# Residual source error after two-strobe sensing

Memory cells that share a source line raise the potential of that line by their own current. The raised source can weaken the cells, so a conducting cell can be taken for a nonconducting one. Two-strobe sensing removes the strongest cells after a first decision and then senses the others again. This appendix bounds the source potential that remains in the second strobe, and from it the remaining errors in current and in threshold.

## Premises and conventions

A page of cells is read at one word-line voltage $W$. Cell current is counted positive when it flows from the bit line through the cell into the common source line. The source line is connected to ground through a resistance $R>0$, and its potential above ground is called the bounce $v$. All potentials are measured from ground. The derivation rests on five premises.

1. **Common bounce.** All cells see the same bounce, and the resistance $R$ carries the sum of their currents. Each decision is taken after currents and bounce have settled.

2. **Bounded response to the source.** Let $I_i(v)\ge 0$ be the current of cell $i$ at bounce $v$, with word-line, bit-line and body potentials held fixed. There is a constant $g_s\ge 0$, the same for all cells, such that
$$0\le I_i(u)-I_i(v)\le g_s\,(v-u)\qquad\text{for } 0\le u\le v\le V_0, \tag{1}$$
where $V_0=R\sum_i I_i(0)$ is the bounce that the zero-bounce currents would produce.

3. **Decision.** A cell is judged conducting if its current exceeds $I_{\rm trip}>0$, and nonconducting otherwise. The trip current is the same in both strobes.

4. **Lockout.** A cell judged conducting in the first strobe feeds no current into the source line in the second.

5. **Unchanged bias.** The remaining cells have the same word-line, bit-line and body potentials in both strobes.

For a differentiable current, premise 2 follows from a bound on the source transconductance. If $0\le -dI_i/dv\le g_s$ on the interval, then
$$I_i(u)-I_i(v)=\int_u^v\left(-\frac{dI_i}{ds}\right)ds ,$$
and the integral lies between $0$ and $g_s(v-u)$. The constant $g_s$ thus includes every way in which the source potential acts on the current at fixed external potentials: through the gate-source, drain-source and body-source voltages.

The correct reading of a cell is defined as the one at zero bounce: the cell is conducting if $I_i(0)>I_{\rm trip}$.

## The bounce is well defined

Let $S$ be the set of cells that feed the source line in a given strobe. Ohm's law requires
$$v=R\sum_{i\in S}I_i(v). \tag{2}$$
The current depends on the bounce and the bounce on the current, so it has to be shown that (2) has one solution. Define
$$F_S(v)=v-R\sum_{i\in S}I_i(v).$$
By (1) each $I_i$ is continuous and does not increase with $v$. Hence $F_S$ is continuous and strictly increasing on $[0,V_0]$. At the lower end,
$$F_S(0)=-R\sum_{i\in S}I_i(0)\le 0 .$$
At the upper end, $I_i(V_0)\le I_i(0)$, and the sum over $S$ is no larger than the sum over all cells, so
$$F_S(V_0)\ge V_0-R\sum_{\text{all }i}I_i(0)=0 .$$
A continuous, strictly increasing function with these end values has one zero in $[0,V_0]$. That zero is the bounce.

Let $V_1$ be the bounce in the first strobe, when all cells are connected. Let $S_2$ be the set of cells that remain after lockout, $M_2$ their number, and $V_2$ the bounce that they produce in the second strobe.

## What the first strobe establishes

A locked-out cell has $I_i(V_1)>I_{\rm trip}$. Since the current does not increase with the bounce,
$$I_i(0)\ge I_i(V_1)>I_{\rm trip}.$$
Every locked-out cell is therefore conducting by the zero-bounce definition, and lockout introduces no wrong decision.

A remaining cell has
$$I_i(V_1)\le I_{\rm trip},\qquad i\in S_2. \tag{3}$$
This does not prove that it is nonconducting at zero bounce. Setting $u=0$ and $v=V_1$ in (1) and using (3) gives
$$I_i(0)\le I_i(V_1)+g_sV_1\le I_{\rm trip}+g_sV_1,\qquad i\in S_2. \tag{4}$$
The first strobe can thus miss a conducting cell, but no missed cell exceeds the trip current by more than $g_sV_1$ at zero bounce.

## Bound on the second bounce

In the second strobe, (2) reads
$$V_2=R\sum_{i\in S_2}I_i(V_2).$$
Because $V_2\ge 0$, each current obeys $I_i(V_2)\le I_i(0)$. Inserting (4) for each of the $M_2$ terms gives
$$\boxed{\,V_2\le M_2R\,(I_{\rm trip}+g_sV_1)\,} \tag{5}$$

This is the residual source error in its simplest form. It contains the first bounce, the number of remaining cells and three constants. The currents of the locked-out cells enter through $V_1$.

## A sharper form

The step to (5) replaced the currents at bounce $V_2$ by those at zero bounce. The bounce is now kept in the currents. It first has to be shown that $V_2\le V_1$. Since $S_2$ is a subset of all cells and currents are nonnegative,
$$F_{S_2}(V_1)=V_1-R\sum_{i\in S_2}I_i(V_1)\ge V_1-R\sum_{\text{all }i}I_i(V_1)=0 .$$
The function $F_{S_2}$ is increasing and vanishes at $V_2$, so
$$V_2\le V_1. \tag{6}$$

Inequality (1) may now be used with $u=V_2$ and $v=V_1$. Together with (3) it gives
$$I_i(V_2)\le I_{\rm trip}+g_s(V_1-V_2),\qquad i\in S_2 .$$
Summing over the remaining cells and multiplying by $R$,
$$V_2\le M_2R\,[\,I_{\rm trip}+g_s(V_1-V_2)\,].$$
The terms in $V_2$ are collected on the left:
$$(1+M_2Rg_s)\,V_2\le M_2R\,(I_{\rm trip}+g_sV_1).$$
The factor on the left is positive, and division yields
$$V_2\le \frac{M_2R\,(I_{\rm trip}+g_sV_1)}{1+M_2Rg_s}. \tag{7}$$

The right side of (7) is that of (5) divided by $1+M_2Rg_s$. With the abbreviation
$$q=\frac{M_2Rg_s}{1+M_2Rg_s},\qquad 0\le q<1,$$
it can be rearranged into
$$V_2\le (1-q)\,M_2RI_{\rm trip}+q\,V_1. \tag{8}$$
The bound is a weighted mean of two voltages. One is the drop that $M_2$ cells would cause if each carried the trip current. The other is the first bounce, which has the weight $q$.

Equation (8) also shows when the bound improves on (6). For $M_2>0$, the weighted mean lies below $V_1$ if and only if
$$M_2RI_{\rm trip}<V_1. \tag{9}$$
If (9) is not met, (6) is at least as strong as (7).

The upper bound on $V_2/V_1$ is plotted against $M_2Rg_s$ according to (5), (6) and (7), with the ratio $I_{\rm trip}/(g_sV_1)$ held fixed at 1. Bounds (5) and (7) merge when $M_2Rg_s$ is small, and (7) falls increasingly below (5) as it grows. Bound (7) crosses (6) at $M_2Rg_s=1$, which for this ratio is the point $M_2RI_{\rm trip}=V_1$; beyond it, (6) is the strongest of the three.

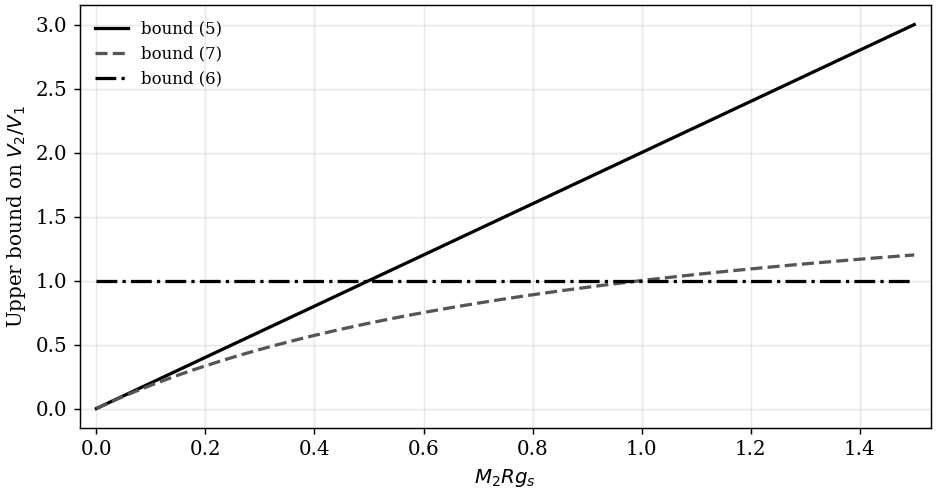

## The sharper bound can be reached

Suppose $V_1>(M_2+1)RI_{\rm trip}$. Take $M_2$ equal cells with
$$I(v)=\max\{0,\;I_{\rm trip}+g_s(V_1-v)\}$$
and one further cell with the constant current
$$J=\frac{V_1}{R}-M_2I_{\rm trip}.$$
These currents satisfy (1). At bounce $V_1$ the equal cells each carry $I_{\rm trip}$, and the total current is $M_2I_{\rm trip}+J=V_1/R$. Thus $V_1$ is the first bounce. The supposition gives $J>I_{\rm trip}$, so the further cell is locked out and the $M_2$ equal cells remain.

In the second strobe the bounce does not exceed $V_1$, so the equal cells are on the linear branch of their characteristic. Equation (2) becomes
$$V_2=M_2R\,[\,I_{\rm trip}+g_s(V_1-V_2)\,],$$
whose solution is the right side of (7). Under the stated supposition, no smaller bound follows from $M_2$, $R$, $I_{\rm trip}$, $g_s$ and $V_1$ alone.

More information about the cells can lower the bound. If some remaining cells are known to carry no current at zero bounce, (1) and $I_i\ge0$ imply that they carry none at any bounce in the interval. Their terms vanish from the sums, and $M_2$ in (5) and (7) may be replaced by the number $M_2'$ of the other remaining cells.

## Error in current and in threshold

A cell judged conducting in the second strobe has $I_i(0)\ge I_i(V_2)>I_{\rm trip}$ and is judged correctly. An error is therefore a conducting cell judged nonconducting. For such a cell $I_i(V_2)\le I_{\rm trip}$, and (1) with $u=0$, $v=V_2$ gives
$$I_{\rm trip}<I_i(0)\le I_{\rm trip}+g_sV_2. \tag{10}$$
The width of the current window in which errors can occur has changed from $g_sV_1$ after the first strobe to $g_sV_2$ after the second.

To express this as a threshold error, write the current as $I_i(W,v)$ and define the threshold $W_0$ of a cell by $I_i(W_0,0)=I_{\rm trip}$. Two further premises are needed. The current increases with $W$ wherever it is positive and never decreases with $W$. Near the trip point the word-line transconductance has a lower bound $g_m>0$:
$$I_i(W_0+\delta,0)\ge I_{\rm trip}+g_m\delta,\qquad 0\le\delta\le \frac{g_sV_2}{g_m}.$$
Premise 2 is taken to hold at these word-line voltages as well, for bounces up to $V_2$. Then
$$I_i(W_0+\delta,V_2)\ge I_i(W_0+\delta,0)-g_sV_2\ge I_{\rm trip}+g_m\delta-g_sV_2 .$$
At $\delta=g_sV_2/g_m$ the right side equals $I_{\rm trip}$. If the read voltage $W$ lies above $W_0+g_sV_2/g_m$, the current at $W$ is larger still and the cell is judged conducting. The threshold of a missed cell therefore lies below the read voltage by at most
$$\Delta W=\frac{g_sV_2}{g_m}. \tag{11}$$
An upper bound on $V_2$ from (5) or (7) gives an upper bound on $\Delta W$, provided that the two premises hold over the correspondingly larger range.

## Illustration: a four-bit read

A four-bit cell has sixteen states, separated by fifteen read levels. Consider a model page at the highest read level with a trip current of 20 nA. The page has an assumed 16384 cells, filled equally with the sixteen states. One sixteenth of the cells are in the top state and are assigned zero current; the other fifteen sixteenths are conducting at zero bounce.

Among the conducting cells, an assumed 256 are weak, with an assumed zero-bounce current $I_b=$ 30 nA. The other $N_{\rm on}=$ 15104 are strong, with an assumed $I_{\rm on}=$ 100 nA. The source resistance is assumed to be $R=$ 50 Ω. Each conducting cell follows $I(v)=\max\{0,a-g_sv\}$, where $a$ is its zero-bounce current and $g_s=$ 200 nA/V is assumed. This characteristic satisfies (1).

**First strobe.** Let $N_b$ denote the number of weak cells. As long as both kinds conduct, (2) reads
$$V_1=R\,[\,N_{\rm on}(I_{\rm on}-g_sV_1)+N_b(I_b-g_sV_1)\,],$$
so that
$$V_1=\frac{R\,(N_{\rm on}I_{\rm on}+N_bI_b)}{1+Rg_s(N_{\rm on}+N_b)}.$$
The result is $V_1=$ 65.8 mV. At this bounce a strong cell carries 86.8 nA and is locked out. A weak cell carries 16.8 nA, which is positive but below the trip current, so it is missed. The remaining cells are the weak ones and those in the top state, and their number is $M_2=$ 1280.

**Bound.** By (4), no remaining cell can carry more than 33.2 nA at zero bounce. Equations (5) and (7) then give the following limits, shown with the first bounce and with the windows that follow from (10).

| Quantity | Bounce (mV) | Current window (nA) |
|---|---:|---:|
| First strobe, $V_1$ | 65.8 | 13.2 |
| Second strobe, bound (5) | 2.12 | 0.424 |
| Second strobe, bound (7) | 2.10 | 0.419 |

**Check against the model.** In the second strobe the weak cells alone supply current, and (2) gives
$$V_2=\frac{RN_bI_b}{1+Rg_sN_b}.$$
Its value is 0.383 mV, below both bounds. A weak cell now carries 29.9 nA, exceeds the trip current and is judged correctly. The bounds assign current to the top-state cells, which carry none in this model. If that fact is used, $M_2'=N_b$ replaces $M_2$, and (5) gives 0.424 mV.

**Threshold error.** With an assumed lower bound $g_m=$ 150 nA/V on the word-line transconductance for word-line voltages from $W_0$ to $W_0+g_sV_1/g_m$, and with premise 2 taken to hold at these voltages for bounces up to $V_1$, (11) and (5) limit the threshold error after the second strobe to 2.83 mV. The same expression with the first bounce $V_1$ in place of $V_2$ gives 87.7 mV. For this model page, the second strobe thus reduces the guaranteed limit on the threshold error by a factor of 31.0.